\section*{Triangular transfer function of a differential mobility analyzer}

I want to size the silica residues left when nebulized ultrapure water dries. The analyzer is a pair of coaxial cylinders with radii $r_1<r_2$ and working length $L$. These are the premises I use throughout:
\begin{itemize}
\item The gas flow is steady, laminar, axisymmetric and of constant density. Between the slits it is purely axial, with a speed $u(r)>0$ for $r_1<r<r_2$.
\item Aerosol flow $Q_a$ enters along the outer wall at $z=0$, and particle-free sheath flow $Q_{sh}$ fills the space inside it. At $z=L$ the innermost part of the flow leaves as the sample. The flows are balanced: the sample flow equals $Q_a$. I write $b=Q_a/Q_{sh}$ and take $0<b<1$.
\item The slits take up no axial length, and the field between them is purely radial, without space charge.
\item Particles follow the gas plus an electrical drift of speed $ZE$, where $Z>0$ is the mobility. Diffusion, inertia and gravity are left out. The charge has the sign that is drawn to the inner cylinder, and $V>0$ is the magnitude of the voltage.
\end{itemize}

\subsection*{Problem 1. How far does a particle drift, counted in flow?}

Let $s(r)$ be the volume flow between the inner cylinder and radius $r$. Find how $s$ changes along a particle's path.

\textbf{Solution.} Without space charge, $rE$ is constant across the gap. The integral of $E$ from $r_1$ to $r_2$ must equal $V$, so
\begin{equation}
E(r)=\frac{V}{r\ln(r_2/r_1)} .
\end{equation}
The particle moves with $dr/dt=-ZE$ and $dz/dt=u$. The flow coordinate is
\begin{equation}
s(r)=2\pi\int_{r_1}^{r}u(r')\,r'\,dr' ,
\end{equation}
hence
\begin{equation}
\frac{ds}{dz}=2\pi r u\,\frac{dr}{dz}=2\pi r u\left(-\frac{ZE}{u}\right)=-\frac{2\pi ZV}{\ln(r_2/r_1)} .
\end{equation}
Both $r$ and $u$ have dropped out. Over the length $L$ every particle of mobility $Z$ that does not hit the inner cylinder first loses the same amount of flow coordinate,
\begin{equation}
q(Z)=\frac{2\pi LVZ}{\ln(r_2/r_1)} ,
\label{eq:q}
\end{equation}
whatever the shape of the velocity profile.

\subsection*{Problem 2. Which mobility is selected?}

Find the mobility $Z^*$ for which the whole aerosol layer is carried into the sample flow.

\textbf{Solution.} At the inlet the aerosol fills $Q_{sh}\le s\le Q_{sh}+Q_a$. At the outlet the sample takes $0\le s\le Q_a$. Both layers carry the flow $Q_a$, so the first lands exactly on the second when the shift is $q=Q_{sh}$. Equation \eqref{eq:q} then gives
\begin{equation}
Z^*=\frac{Q_{sh}\ln(r_2/r_1)}{2\pi LV},\qquad q(Z)=Q_{sh}\,\frac{Z}{Z^*} .
\label{eq:zstar}
\end{equation}

\subsection*{Problem 3. What fraction passes at other mobilities?}

Let $T(Z)$ be the fraction of entering particles of mobility $Z$ that leaves with the sample. The particle concentration is uniform in the aerosol flow. Find $T$.

\textbf{Solution.} With uniform concentration, the number of particles entering per unit time in a layer $ds$ is proportional to $ds$. So $T$ is a ratio of lengths on the $s$ axis. A particle that starts at $s$ is sampled if $0\le s-q\le Q_a$, that is, if
\begin{equation}
q\le s\le q+Q_a .
\end{equation}
If $s<q$, it reaches the inner cylinder before the slit and is deposited. If $s>q+Q_a$, it leaves with the excess flow.

The accepted interval and the inlet interval both have length $Q_a$, and they are displaced by $|q-Q_{sh}|$. Their overlap is $Q_a-|q-Q_{sh}|$ as long as this is positive, and zero otherwise. Dividing by $Q_a$ and inserting \eqref{eq:zstar}, I get
\begin{equation}
T(Z)=\max\left(0,\;1-\frac{1}{b}\left|\frac{Z}{Z^*}-1\right|\right) .
\label{eq:tri}
\end{equation}
This is a triangle with peak 1 at $Z^*$ and zeros at $Z^*(1-b)$ and $Z^*(1+b)$. Its full width at half height is $bZ^*$.

The two zeros belong to two limiting paths. At $Z^*(1+b)$ a particle from the outer wall reaches the inner cylinder just at $z=L$. At $Z^*(1-b)$ a particle from the boundary between aerosol and sheath just reaches the outer edge of the sample layer.

\subsection*{Problem 4. What does a voltage scan show?}

Now I hold the particle mobility $Z$ and the flows fixed and vary $V$, with each voltage held steady while particles cross. Rewrite \eqref{eq:tri} for this case.

\textbf{Solution.} The peak occurs at the voltage for which $Z^*=Z$:
\begin{equation}
V_p=\frac{Q_{sh}\ln(r_2/r_1)}{2\pi LZ} .
\label{eq:vp}
\end{equation}
Since $Z^*$ is inversely proportional to $V$, $Z/Z^*=V/V_p$, and
\begin{equation}
T=\max\left(0,\;1-\frac{1}{b}\left|\frac{V}{V_p}-1\right|\right) .
\label{eq:tv}
\end{equation}
The scan of a single mobility is a triangle too, with the same relative width $b$. Its peak voltage gives $Z$ through \eqref{eq:vp}.

\subsection*{Problem 5. From dissolved silica to mobility}

A droplet of diameter $D$ contains dissolved silica at mass concentration $c$. It dries to one solid sphere of density $\rho$ that carries one elementary charge $e$. Find the mobility, and show that it falls as $c$ rises.

\textbf{Solution.} Silica mass is conserved: $\pi D^3c/6=\pi d^3\rho/6$. The residue diameter is therefore
\begin{equation}
d=D\left(\frac{c}{\rho}\right)^{1/3} .
\label{eq:d}
\end{equation}
For the drag I take Stokes' law with a slip factor $C$, for a gas of viscosity $\eta$ and mean free path $\lambda$. Balancing $eE$ against $3\pi\eta d\,(ZE)/C$ gives
\begin{equation}
Z=\frac{e\,C(K)}{3\pi\eta d},\qquad C(K)=1+K\left(A+Be^{-g/K}\right),\qquad K=\frac{2\lambda}{d} ,
\label{eq:z}
\end{equation}
with positive coefficients $A$, $B$, $g$. The slope of the slip factor is
\begin{equation}
\frac{dC}{dK}=A+Be^{-g/K}\left(1+\frac{g}{K}\right)>0 .
\end{equation}
A larger $d$ means a smaller $K$, hence a smaller $C$, and the factor $1/d$ falls as well. So $Z$ decreases strictly with $d$, and by \eqref{eq:d} also with $c$. Each peak voltage then belongs to one silica concentration.

\subsection*{Problem 6. Residues from nebulized ultrapure water}

My analyzer has $r_1=$ 10~mm, $r_2=$ 20~mm and $L=$ 100~mm. The flows are $Q_{sh}=$ 100~cm$^3$/s and $Q_a=$ 10~cm$^3$/s. The water holds 1~mg/m$^3$ of dissolved silica, and silica is its only non-volatile content (1~mg/m$^3$ is 1~$\mu$g/L).

The model needs these assumed parameters: equal droplets of diameter 40~$\mu$m, a residue density of 2~g/cm$^3$, a gas viscosity of 1.8 × 10⁻⁵~Pa\,s, a mean free path of 70~nm, and slip coefficients $A=$ 1.25, $B=$ 0.4, $g=$ 1.1.

(a) Which voltage puts the residues on the peak? (b) The silica content rises to 1.1~mg/m$^3$ while the voltage stays put. What fraction of the singly charged residues still passes? (c) Which silica concentrations give any transmission at that voltage?

\textbf{Solution.} The flow ratio is $b=$ 0.10. I run both concentrations through \eqref{eq:d}, \eqref{eq:z} and \eqref{eq:vp}:

\begin{center}
\begin{tabular}{lcc}
 & before & after \\
\hline
$c$ (mg/m$^3$) & 1 & 1.1 \\
$d$ (nm) & 31.7 & 32.8 \\
$Z$ (mm$^2$\,V$^{-1}$\,s$^{-1}$) & 0.235 & 0.221 \\
$V_p$ (V) & 470 & 500 \\
\end{tabular}
\end{center}

(a) The voltage is 470~V. At this setting $T=1$ for the original water.

(b) The voltage is still that of the first column, so $Z^*$ equals the old mobility. With the new mobility, \eqref{eq:tri} gives
\begin{equation}
T=1-\frac{1}{b}\left|\frac{Z_{\mathrm{after}}}{Z_{\mathrm{before}}}-1\right| ,
\end{equation}
which is 0.410. The transmitted fraction falls although the water contains more silica, because the residues have grown away from the selected mobility. Raising the voltage to 500~V brings it back to 1.

(c) The edges follow from $Z(c)=Z^*(1+b)$ and $Z(c)=Z^*(1-b)$. Since $Z$ falls with $c$, the first equation gives the lower edge and the second the upper one. Solving them numerically, I find 0.862~mg/m$^3$ and 1.18~mg/m$^3$. Outside this interval the model transmits no singly charged residues at the fixed voltage.

All three curves rise with the silica concentration: the peak voltage $V_p$ and the voltages $(1+b)V_p$ and $(1-b)V_p$, between which singly charged residues are transmitted. The analyzer dimensions, the gas properties, the residue density and the slip coefficients are those given above, with $Q_{sh}=$ 100~cm$^3$/s, $Q_a=$ 10~cm$^3$/s and $D=$ 40~$\mu$m held fixed. The horizontal line at 470~V meets the upper curve at the lower concentration edge, 0.862~mg/m$^3$, and the lower curve at the upper edge, 1.18~mg/m$^3$.

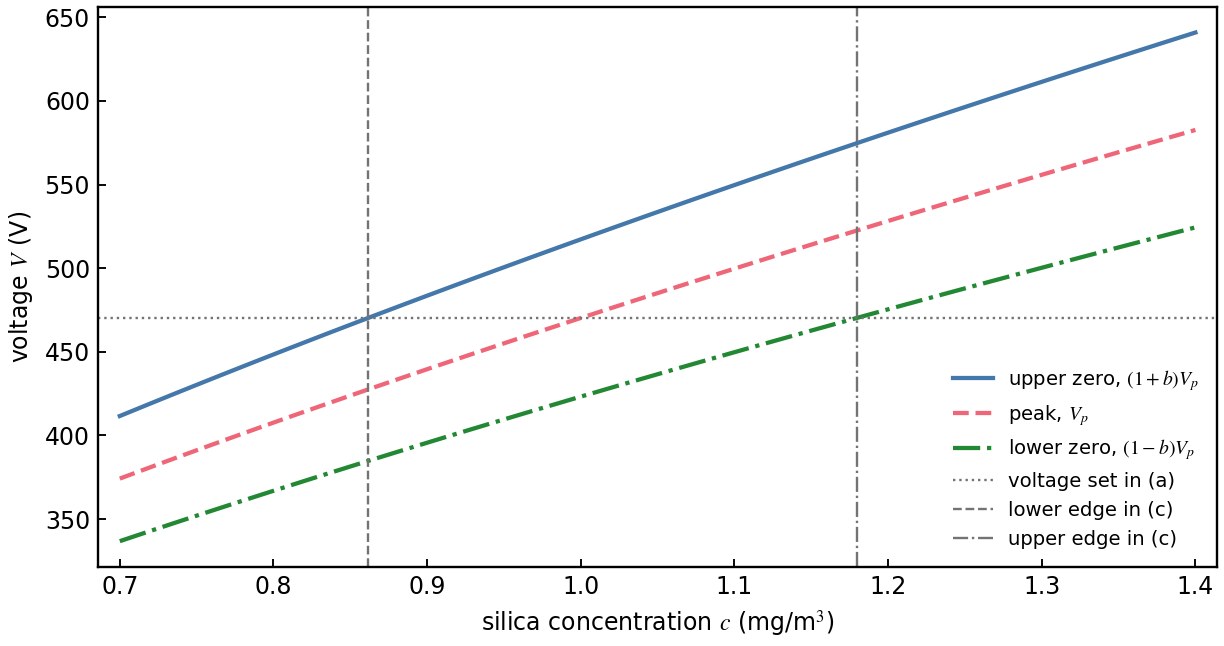

To follow the silica content I therefore scan the voltage and locate the peak. Equation \eqref{eq:vp} turns its position into $Z$, \eqref{eq:z} turns $Z$ into $d$, and
\begin{equation}
c=\rho\left(\frac{d}{D}\right)^3
\end{equation}
returns the concentration in the water.